# Steady etch per cycle with parabolic fluorination and capped removal

## Premises and conventions

One cycle is an HF step of duration $t$ at pressure $p$, followed by a ligand-exchange step. Thicknesses are measured normal to a planar surface.

**P1, supply.** HF dissolves at the outer face of the fluoride with concentration $C_s = S\,p/(k_BT)$, where $S$ is a dimensionless partition coefficient. It diffuses to the oxide with constant diffusivity $D$ and is consumed there at once, so its concentration at the oxide is zero.

**P2, quasi-steady film.** The HF flux is uniform across the fluoride, and the dissolved HF is left out of the fluorine balance. Water leaves without resistance.

**P3, reaction.** The conversion is
$$\mathrm{Al_2O_3 + 6\,HF \rightarrow 2\,AlF_3 + 3\,H_2O}.$$
The fluoride contains $N_F$ Al atoms per volume, the oxide $N_{ox}$.

**P4, exchange.** The exchange step removes the whole fluoride layer if its thickness is at most $r$, and the thickness $r$ otherwise. It removes no oxide. Residual fluoride keeps its $S$, $D$ and $N_F$.

**P5, repetition.** $p$, $T$, $t$ and $r$ are the same in every cycle, with $p,t,r>0$. Purges change no thickness.

## Step 1: the parabolic law

Let $z$ run from the outer face ($z=0$) to the oxide ($z=x$). By P2 the flux $J=-D\,dC/dz$ does not depend on $z$, so $C$ is linear in $z$. With the boundary values of P1,
$$J=\frac{D C_s}{x}.$$

Each HF brings one F, and each Al binds three. Growth by $dx$ therefore takes up $3N_F\,dx$ fluorine atoms per area:
$$3N_F\frac{dx}{d\tau}=\frac{DC_s}{x},$$
where $\tau$ is the time within the HF step. Multiplication by $2x/(3N_F)$ gives
$$\frac{d(x^2)}{d\tau}=K,\qquad K=\frac{2DC_s}{3N_F}=\frac{2SD\,p}{3N_Fk_BT}.$$

Integration over the step, from an initial fluoride thickness $y$, gives
$$x^2=y^2+A,\qquad A\equiv Kt.$$
For $y=0$ this is the solution that starts continuously from bare oxide.

## Step 2: the cycle as a map

Let $y_n\ge 0$ be the fluoride thickness at the start of cycle $n$, with $n=0,1,2,\dots$ Then

- after HF: $x_n=\sqrt{y_n^2+A}$;
- fluoride formed: $g_n=x_n-y_n$;
- fluoride removed: $R_n=\min(x_n,r)$, by P4;
- residual: $y_{n+1}=x_n-R_n$.

Hence
$$y_{n+1}=f(y_n),\qquad f(y)=\max\!\left(\sqrt{y^2+A}-r,\;0\right).$$

Conservation of Al converts fluoride formed into oxide consumed:
$$e_n=\rho\,g_n,\qquad \rho=\frac{N_F}{N_{ox}}.$$
The definitions also give $g_n=R_n+y_{n+1}-y_n$. Formation and removal are thus equal when the residual repeats.

## Step 3: the steady cycle

A steady cycle satisfies $y^*=f(y^*)$. There are two possibilities.

**Residual zero.** $f(0)=0$ requires $\sqrt A\le r$. The layer formed is $\sqrt A$, and all of it is removed.

**Residual positive.** The first argument of the maximum applies:
$$y^*+r=\sqrt{y^{*2}+A}.$$
Both sides are positive, so squaring gives an equivalent equation:
$$y^{*2}+2ry^*+r^2=y^{*2}+A
\quad\Longrightarrow\quad
y^*=\frac{A-r^2}{2r}.$$
This is positive exactly when $A>r^2$. The thickness before exchange is
$$x^*=y^*+r=\frac{A+r^2}{2r}>r,$$
so the amount removed is $r$.

The two conditions exclude each other and cover all $A>0$. There is one steady cycle for each $A$:
$$\boxed{R^*=\min\!\left(\sqrt{Kt},\,r\right),\qquad
y^*=\max\!\left(\frac{Kt-r^2}{2r},\,0\right)}$$

The steady oxide etch per cycle is $e^*=\rho R^*$. In the steady cycle above the cap, one HF step adds exactly $r$.

## Step 4: convergence to the steady cycle

**At or below the cap, $A\le r^2$.** For $y>0$,
$$\sqrt{y^2+A}<y+\sqrt A\le y+r,$$
so $f(y)<y$. The residuals decrease while they are positive and are bounded below by zero, so they converge. Since $f$ is continuous, the limit is a fixed point, hence $0$.

For $A<r^2$ the same inequality shows that each cycle that leaves a positive residual lowers it by more than $r-\sqrt A$. Zero is then reached in a finite number of cycles.

**Above the cap, $A>r^2$.** Here $\sqrt{y^2+A}\ge\sqrt A>r$, so the maximum in $f$ can be dropped. Subtract the fixed-point equation and rationalise:
$$y_{n+1}-y^*=\sqrt{y_n^2+A}-\sqrt{y^{*2}+A}
=\frac{y_n+y^*}{x_n+x^*}\,(y_n-y^*).$$
Since $0\le y_n<x_n$ and $0<y^*<x^*$, the factor lies between 0 and 1. The deviation keeps its sign and shrinks, so $y_n$ is monotone and bounded. Its limit is a fixed point, hence $y^*$.

Near the steady cycle the factor tends to
$$\lambda=f'(y^*)=\frac{y^*}{x^*}=\frac{A-r^2}{A+r^2}.$$

For a start on bare oxide, $y_0=0$, this also gives a bound. The second derivative $f''(y)=A/(y^2+A)^{3/2}$ is positive, so a secant slope from $y_n<y^*$ to $y^*$ is smaller than $\lambda$. Therefore
$$0<y^*-y_n\le\lambda^n y^*.$$

## Step 5: oxide consumed in the transient

Take $A>r^2$ and $y_0=0$. Every cycle removes $R_n=r$ of fluoride, the first included, because $x_n\ge\sqrt A>r$. Summing $g_k=r+y_{k+1}-y_k$ over the first $n$ cycles gives
$$\sum_{k=0}^{n-1}e_k=\rho\,(nr+y_n).$$
The oxide loss exceeds $n$ steady cycles by $\rho y_n$, which tends to $\rho y^*$. This excess is the oxide converted into the residual layer.

## Step 6: pressure dependence

$K$ is proportional to $p$. The cap is reached at $Kt=r^2$, that is, at
$$p_c=\frac{3N_Fk_BT\,r^2}{2SD\,t}.$$
Substitution of $Kt=r^2p/p_c$ gives
$$R^*=r\min\!\left(\sqrt{p/p_c},\,1\right),\qquad
y^*=\frac r2\max\!\left(\frac p{p_c}-1,\,0\right).$$
Below $p_c$ the etch per cycle grows as $\sqrt p$. Above it the etch per cycle is constant, and the residual grows linearly with $p$.

## Numerical illustration: Al₂O₃ at 300 °C

**Given.** $T=$ (300 + 273.15) K $=$ 573.15 K, $t=$ 2 s, and HF pressures of 0.1, 1 and 10 torr.

**Assumed model parameters.** $SD=$ 10⁻⁹ cm²/s, $r=$ 0.4 nm and $N_F=$ 2.2 × 10²² cm⁻³.

**Oxide density.** The oxide is taken as corundum with compiled lattice constants $a=$ 4.7589 Å and $c=$ 12.991 Å (Lallet 2009), used unchanged at the process temperature. The hexagonal cell of this structure has volume $\sqrt3\,a^2c/2$ and contains 12 Al atoms. Thus
$$N_{ox}=\frac{12}{\sqrt3\,a^2c/2},$$
which is 4.71 × 10²² cm⁻³, and $\rho=$ 0.467.

**Cap.** $p_c=$ 1.57 torr. The two lower pressures lie below it and the highest lies above it.

The removed thickness $R^*$ stops rising at $p_c$ and stays at $r$ above it. The figure shows $R^*$ and the residual $y^*$ of the steady cycle against HF pressure, with $T=$ 573.15 K, $t=$ 2 s, $SD=$ 10⁻⁹ cm²/s, $r=$ 0.4 nm and $N_F=$ 2.2 × 10²² cm⁻³ held fixed. The residual is zero up to $p_c$ and grows linearly beyond it, so additional pressure thickens the fluoride left behind without raising the steady etch per cycle.

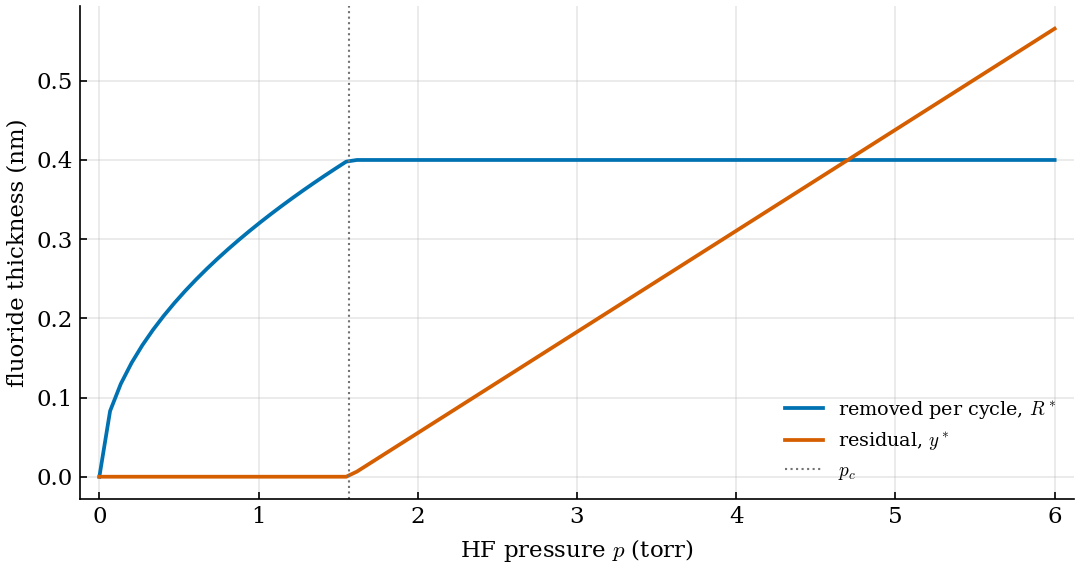

| $p$ (torr) | $\sqrt{Kt}$ (nm) | $R^*$ (nm fluoride) | $y^*$ (nm fluoride) | $e^*$ (nm oxide) |
|---:|---:|---:|---:|---:|
| 0.1 | 0.101 | 0.101 | 0 | 0.0472 |
| 1 | 0.320 | 0.320 | 0 | 0.149 |
| 10 | 1.01 | 0.400 | 1.08 | 0.187 |

**Transient at 10 torr from bare oxide.** The first cycle consumes 0.472 nm of oxide, against 0.187 nm in the steady cycle. The convergence factor is $\lambda=$ 0.729. After ten cycles the residual is 1.06 nm, and the total excess oxide loss tends to $\rho y^*=$ 0.503 nm.

These etch depths are results of the model with the assumed $SD$, $r$ and $N_F$.